\section*{Question}

I evolve the cross-section of a rounded SiO$_2$ shoulder at a trench mouth with a level-set function $\phi(x,z,t)$, negative inside the oxide. At fixed $z$ and $t$ I write $\phi_i=\phi(x_i)$ on a uniform grid of spacing $h$, with $x_{i+1}=x_i+h$. The left-biased second-order ENO slope is
\begin{equation}
\phi_x^-(x_i)=\frac{\phi_i-\phi_{i-1}}{h}+\frac{h}{2}\,c,
\label{eq:eno}
\end{equation}
where $c$ is whichever of these two second differences has the smaller magnitude:
\begin{equation}
c_i=\frac{\phi_{i+1}-2\phi_i+\phi_{i-1}}{h^2},
\qquad
c_{i-1}=\frac{\phi_i-2\phi_{i-1}+\phi_{i-2}}{h^2}.
\label{eq:cands}
\end{equation}
I call $c=c_i$ the centred choice and $c=c_{i-1}$ the upwind choice. What is the leading truncation error of each, and how much does the error change when the stencil switches?

\section*{Answer}

Define the error as the numerical slope minus the true slope, $E=\phi_x^-(x_i)-\phi'(x_i)$, where primes are $x$-derivatives. For smooth $\phi$,
\begin{equation}
E_{\rm c}=+\frac{h^2}{6}\phi'''+O(h^3),\qquad
E_{\rm u}=-\frac{h^2}{3}\phi'''+O(h^3),\qquad
E_{\rm c}-E_{\rm u}=\frac{h^2}{2}\phi'''+O(h^3).
\label{eq:result}
\end{equation}
Two derivations follow. The first expands the differences; the second counts zeros of an interpolation error and uses no expansion.

\subsection*{Derivation 1: Taylor expansion}

Let $\phi$ have four continuous derivatives on an interval containing the stencils. With all derivatives taken at $x_i$,
\begin{equation}
\begin{aligned}
\phi_{i\pm1}&=\phi\pm h\phi'+\frac{h^2}{2}\phi''\pm\frac{h^3}{6}\phi'''+O(h^4),\\
\phi_{i-2}&=\phi-2h\phi'+2h^2\phi''-\frac{4h^3}{3}\phi'''+O(h^4).
\end{aligned}
\label{eq:taylor}
\end{equation}
The first difference in \eqref{eq:eno} becomes
\begin{equation}
\frac{\phi_i-\phi_{i-1}}{h}=\phi'-\frac{h}{2}\phi''+\frac{h^2}{6}\phi'''+O(h^3).
\label{eq:first}
\end{equation}
In $c_i$ the odd derivatives cancel. In $c_{i-1}$ the coefficient of $\phi''$ is $-1+2=1$, and that of $h\phi'''$ is $\frac13-\frac43=-1$. Hence
\begin{equation}
c_i=\phi''+O(h^2),\qquad c_{i-1}=\phi''-h\phi'''+O(h^2).
\label{eq:second}
\end{equation}
Multiply by $h/2$ and add \eqref{eq:first}. Either choice cancels the term $-h\phi''/2$, which makes both slopes second-order accurate. The centred choice adds nothing at order $h^2$ and leaves $+h^2\phi'''/6$. The upwind choice adds $-h^2\phi'''/2$, so its coefficient is $\frac16-\frac12=-\frac13$. This is \eqref{eq:result}.

\subsection*{Derivation 2: zeros of the interpolation error}

Let $\phi$ have three continuous derivatives. Consider the quadratic
\begin{equation}
p(x)=\phi_i+(x-x_i)\frac{\phi_i-\phi_{i-1}}{h}+\frac{c}{2}(x-x_i)(x-x_{i-1}).
\label{eq:newton}
\end{equation}
It equals $\phi$ at $x_i$ and $x_{i-1}$ for any $c$. Substituting $x=x_{i+1}$ with $c=c_i$ gives $p=\phi_{i+1}$; substituting $x=x_{i-2}$ with $c=c_{i-1}$ gives $p=\phi_{i-2}$. Each choice therefore interpolates $\phi$ at three nodes. Differentiating \eqref{eq:newton} at $x_i$ gives exactly \eqref{eq:eno}, so $E=p'(x_i)-\phi'(x_i)$.

Call the three nodes $a=x_i$, $b$ and $d$, and set
\begin{equation}
g(x)=\phi(x)-p(x)-K(x-a)(x-b)(x-d),\qquad
K=\frac{\phi'(a)-p'(a)}{(a-b)(a-d)}.
\label{eq:g}
\end{equation}
This $K$ makes $g'(a)=0$. Since $g$ vanishes at all three nodes, Rolle's theorem puts a zero of $g'$ strictly inside each of the two gaps between neighbouring nodes. Neither zero coincides with the node $a$, so $g'$ has three distinct zeros. Two further uses of Rolle's theorem give a point $\xi$ within the stencil where $g'''(\xi)=0$. The third derivative of $p$ is zero and that of the cubic product is 6, so $K=\phi'''(\xi)/6$ and
\begin{equation}
E=-\frac{\phi'''(\xi)}{6}(a-b)(a-d).
\label{eq:rolle}
\end{equation}
For the centred choice the other nodes are $x_{i-1}$ and $x_{i+1}$, and the product is $(h)(-h)=-h^2$. For the upwind choice they are $x_{i-1}$ and $x_{i-2}$, and the product is $(h)(2h)=2h^2$. Thus
\begin{equation}
E_{\rm c}=\frac{h^2}{6}\phi'''(\xi_{\rm c}),\qquad
E_{\rm u}=-\frac{h^2}{3}\phi'''(\xi_{\rm u}).
\label{eq:finite}
\end{equation}
Their difference is
\begin{equation}
E_{\rm c}-E_{\rm u}=\frac{h^2}{2}\left[\frac13\phi'''(\xi_{\rm c})+\frac23\phi'''(\xi_{\rm u})\right]
=\frac{h^2}{2}\phi'''(\eta).
\label{eq:jump}
\end{equation}
The bracket is a weighted mean of two values of a continuous function, so the intermediate value theorem supplies $\eta$. As $h\to0$, the points $\xi_{\rm c}$, $\xi_{\rm u}$ and $\eta$ all tend to $x_i$, which gives the leading terms of \eqref{eq:result}.

\subsection*{Where the switch happens on the shoulder}

From \eqref{eq:second},
\begin{equation}
c_i^2-c_{i-1}^2=(c_i-c_{i-1})(c_i+c_{i-1})=2h\,\phi''\phi'''+O(h^2).
\label{eq:select}
\end{equation}
For small enough $h$, ENO takes the centred choice where $\phi''\phi'''<0$ and the upwind choice where $\phi''\phi'''>0$. There are two simple ways to switch:
\begin{itemize}
\item At an inflection, $\phi''=0$ with $\phi'''\neq0$. Just to its left $\phi''$ and $\phi'''$ have opposite signs, and just to its right they have equal signs. With increasing $x$ the choice goes from centred to upwind, and the error changes by $-h^2\phi'''/2$ to leading order.
\item At a simple zero of $\phi'''$ with $\phi''\neq0$, the nodes next to the switch have $\phi'''=O(h)$. The change in error is then $O(h^3)$.
\end{itemize}

As a model shoulder, take a smooth descent from the top surface to a ledge in the trench mouth:
\begin{equation}
\phi=z+\frac{H}{2}\left[1+\tanh\frac{x}{w}\right],
\label{eq:model}
\end{equation}
with an assumed drop $H$ = 40 nm, an assumed width parameter $w$ = 20 nm and a grid spacing $h$ = 1 nm. The inflection is at $x=0$, where $\phi'''=-H/w^3$. Put a node there. The two candidate errors at that node are:

\begin{center}
\begin{tabular}{lll}
Choice & Leading term & From the differences \\
\hline
centred & −8.33 × 10⁻⁴ & −8.33 × 10⁻⁴ \\
upwind & 0.00167 & 0.00166
\end{tabular}
\end{center}

Apart from a constant, $\phi$ is odd in $x$, so the second difference centred on $x=0$ vanishes. ENO therefore takes the centred choice at $x=0$ and the upwind choice at $x=h$. Between these neighbouring nodes the computed error changes by 0.00250, against 0.00250 from $-h^2\phi'''/2$ evaluated at the inflection.

The plot below shows both candidate errors along the model shoulder for $H$ = 40 nm, $w$ = 20 nm and $h$ = 1 nm, with markers for the error that ENO selects at every second node. The markers jump from the centred to the upwind curve just to the right of the inflection at $x=0$. At the other two switches, near the zeros of $\phi'''$, the curves cross and the selected error has no comparable jump.

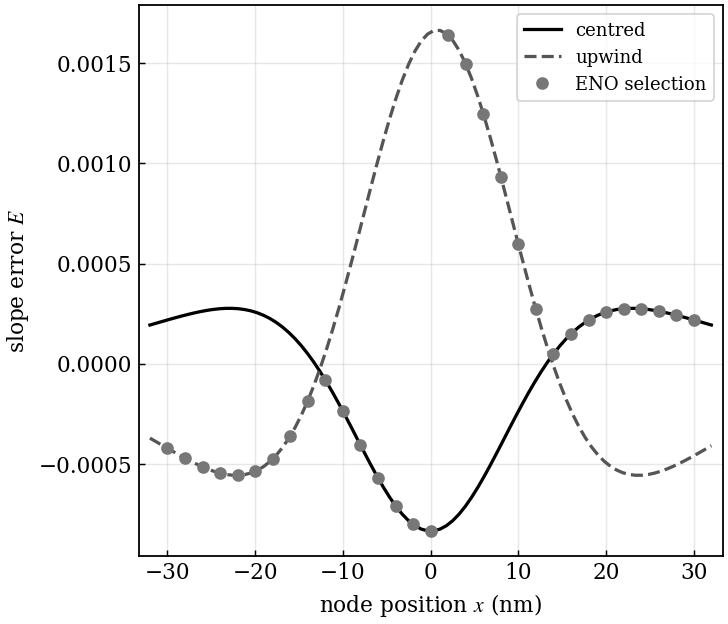

\subsection*{What each route assumes}

\textbf{Derivation 1} assumes four continuous derivatives, which give the $O(h^3)$ remainders, and equal grid spacing, which enters every expansion. Its result is asymptotic: it describes $h\to0$ at fixed $\phi$. It does not use the fact that the slopes come from interpolating polynomials.

\textbf{Derivation 2} assumes three continuous derivatives and three distinct interpolation nodes. Equation \eqref{eq:rolle} does not need equal spacing, which enters when the node products are evaluated. The equalities \eqref{eq:finite} hold at finite $h$, but the points $\xi_{\rm c}$ and $\xi_{\rm u}$ are not specified beyond lying within their stencils. With three continuous derivatives alone, the remainders in \eqref{eq:result} are $o(h^2)$; a fourth continuous derivative makes them $O(h^3)$.

Both routes take the nodal values of $\phi$ as free of error and require the stencil to lie where $\phi$ is smooth. Neither requires $|\nabla\phi|=1$, so $\phi$ need not be a signed distance. Neither uses the ENO selection rule to obtain the candidate errors; the rule determines which of them applies at a given node.